Dear Clara,

The overpressure reached while your suppressor is still reacting follows from a model with two gas zones and one time-dependent variable. I apply it to the spherical fuel-mixing vessel of an exhaust-gas burner, filled with a model mixture standing for nitrogen-diluted methane--air.

\textbf{Conventions.} The vessel has radius $R$ and volume $V$, and the gas starts at rest at absolute pressure $P_0$ and density $\rho_0$. Ignition is at the centre. A thin spherical flame of radius $r$ consumes unburned gas at constant burning velocity $S_u$, measured relative to that gas. The expansion ratio $s>1$ is the density of unburned gas divided by that of burned gas, for burning at constant pressure $P_0$. I write $p=P-P_0$ for the overpressure, $P_{\max}$ for the absolute pressure after complete adiabatic burning in the closed vessel, and $\Delta P=P_{\max}-P_0$. The detector trips at $p=p_a>0$, where I set $t=0$. The flame burns undisturbed until the delay $t$ has passed and is then quenched at once. Pressure added by the suppressant is left out of the model.

\textbf{Pressure and burned mass.} Let both zones be ideal gases with the same constant heat-capacity ratio $\gamma$. Let the pressure be uniform, the wall adiabatic and the kinetic energy omitted. The thermal energy of the two zones together is then $PV/(\gamma-1)$. Burning a mass fraction $x$ releases $q\rho_0Vx$, with $q$ the heat released per unit mass of mixture. Hence
\begin{equation}
p=(\gamma-1)q\rho_0\,x=\Delta P\,x .
\label{energy}
\end{equation}
The enthalpy balance for burning at constant pressure gives $s=1+(\gamma-1)q\rho_0/(\gamma P_0)$, so that
\begin{equation}
\Delta P=\gamma(s-1)P_0 .
\label{dp}
\end{equation}

\textbf{The smallest model.} In the flame geometry, and there alone, I freeze both densities at their values for pressure $P_0$. The burned mass is then $(4\pi/3)r^3\rho_0/s$, and it grows at the rate $4\pi r^2\rho_0S_u$. Dividing both by the total mass $(4\pi/3)R^3\rho_0$ gives
\begin{equation}
\frac{r^3}{R^3}=s\,x,\qquad
\frac{dx}{dt}=\frac{3S_u}{R}\,(s\,x)^{2/3}.
\label{small}
\end{equation}
The variable $z=x^{1/3}$ makes this linear. Since $z>0$ after detection, the factor $3z^2$ cancels, and
\begin{equation}
\frac{dz}{dt}=k,\qquad k=\frac{s^{2/3}S_u}{R},\qquad
z(t)=z_a+kt,\qquad z_a=\left(\frac{p_a}{\Delta P}\right)^{1/3}.
\label{linear}
\end{equation}
With $p=\Delta P\,z^3$ from \eqref{energy}, the overpressure at the end of the delay is
\begin{equation}
p=\left[p_a^{1/3}+\left(s^2(P_{\max}-P_0)\right)^{1/3}\frac{S_ut}{R}\right]^3 .
\label{result}
\end{equation}
This is exact within the frozen-density model as long as $r<R$, that is, $p<\Delta P/s$. The cube root of the overpressure grows linearly in time. If the overpressure must not exceed $p_L>p_a$, the permitted delay is
\begin{equation}
t_L=\frac{1}{k}\left[\left(\frac{p_L}{\Delta P}\right)^{1/3}-z_a\right].
\label{limit}
\end{equation}

\textbf{Numbers.} Take $R=$ 0.5 m, $P_0=$ 100 kPa and $p_a=$ 5 kPa. For the model mixture I assume $s=$ 6, $\gamma=$ 1.3 and $S_u=$ 0.25 m/s. Equation \eqref{dp} then gives $\Delta P=$ 650 kPa, and \eqref{linear} gives $k=$ 1.65 s$^{-1}$. At detection the flame radius is 0.179 m. A delay of 20 ms raises the overpressure from 5 kPa to 7.95 kPa. For a limit $p_L=$ 10 kPa, the permitted delay is 31.1 ms.

\textbf{Comparison with the compressing vessel.} Now release the frozen densities. Keep $S_u$ constant and let the unburned gas be compressed isentropically. With $\Pi=P/P_0=1+\gamma(s-1)x$, its density is $\rho_0\Pi^{1/\gamma}$, and the volume left to the burned gas is
\begin{equation}
\frac{r^3}{R^3}=1-(1-x)\Pi^{-1/\gamma}.
\label{volume}
\end{equation}
The mass balance at the flame becomes
\begin{equation}
\frac{dx}{dt}=\frac{3S_u}{R}
\left[1-(1-x)\Pi^{-1/\gamma}\right]^{2/3}\Pi^{1/\gamma}.
\label{full}
\end{equation}
For small $x$ the two factors expand as
\begin{equation}
\frac{r^3}{R^3}=s\,x-(s-1)\left[1+\frac{(1+\gamma)(s-1)}{2}\right]x^2+O(x^3),
\qquad \Pi^{1/\gamma}=1+(s-1)x+O(x^2).
\label{expand}
\end{equation}
The rate in \eqref{full} divided by the rate in \eqref{small} is therefore
\begin{equation}
G(x)=1+c\,x+O(x^2),\qquad
c=\frac{(s-1)\left[(2-\gamma)s+\gamma-1\right]}{3s}.
\label{ratio}
\end{equation}
Because $G\to1$ as $x\to0$, the frozen model gives the leading early growth of the compressing vessel. This is the sense in which \eqref{result} holds in general: at fixed $s$ and $\gamma$, the ratio of the two delays between the same pressures tends to 1 as the final $p/\Delta P$ tends to zero. For $1<\gamma<2$ the coefficient $c$ is positive, so the first correction speeds up the pressure rise.

To compare at finite pressure, substitute $x=z^3$ in \eqref{full}. The compressing vessel goes from $p_a$ to $p=\Delta P\,z_e^3$ in the time
\begin{equation}
t_{\mathrm c}=\frac{R}{S_u}\int_{z_a}^{z_e}
\frac{z^2\,dz}{\left[1-(1-z^3)\Pi^{-1/\gamma}\right]^{2/3}\Pi^{1/\gamma}},
\qquad \Pi=1+\gamma(s-1)z^3 .
\label{time}
\end{equation}
In the table, $t$ is the delay, $p$ and $r/R$ are the frozen-density results at its end, and $t_{\mathrm c}$ is the time in which the compressing vessel reaches the same $p$.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (ms) & $p$ (kPa) & $r/R$ & $t_{\mathrm c}$ (ms)\\
\hline
10 & 6.36 & 0.389 & 9.895\\
20 & 7.95 & 0.419 & 19.76\\
40 & 11.9 & 0.479 & 39.41\\
\hline
\end{tabular}
\end{center}

In every row the compressing vessel arrives sooner. Its pressure rises monotonically, so at the tabulated delay $t$ it already stands above the $p$ of \eqref{result}. At the end of the longest delay the first-order rate correction $c\,x$ is 2.29 \%.

The same shift applies to your permitted delay. The compressing vessel reaches 10 kPa after 30.66 ms, compared with 31.08 ms from \eqref{limit}. For this model mixture, set the suppressor's total delay by the shorter time.

Releasing the frozen densities, the step from \eqref{small} to \eqref{full}, shortens the permitted delay, which is plotted here against the limit $p_L$ for both models, with $R=$ 0.5 m, $P_0=$ 100 kPa, $p_a=$ 5 kPa, $s=$ 6, $\gamma=$ 1.3 and $S_u=$ 0.25 m/s held fixed. The two curves nearly coincide at your limit of 10 kPa and separate as $p_L$ rises, with the compressing vessel always allowing less time.

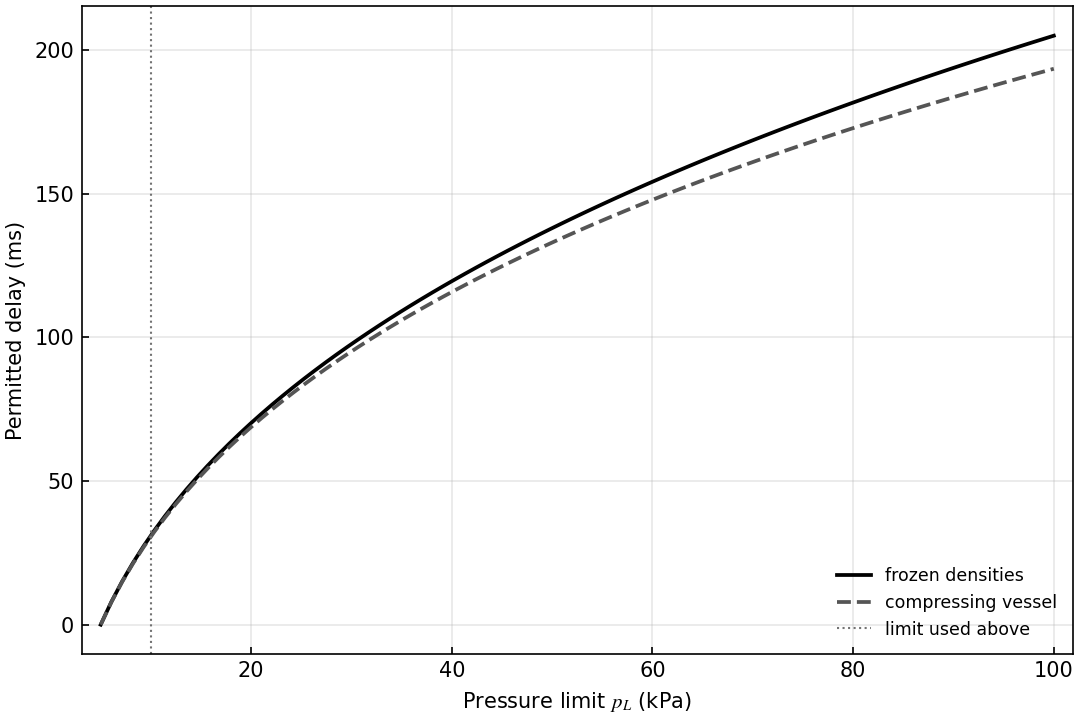

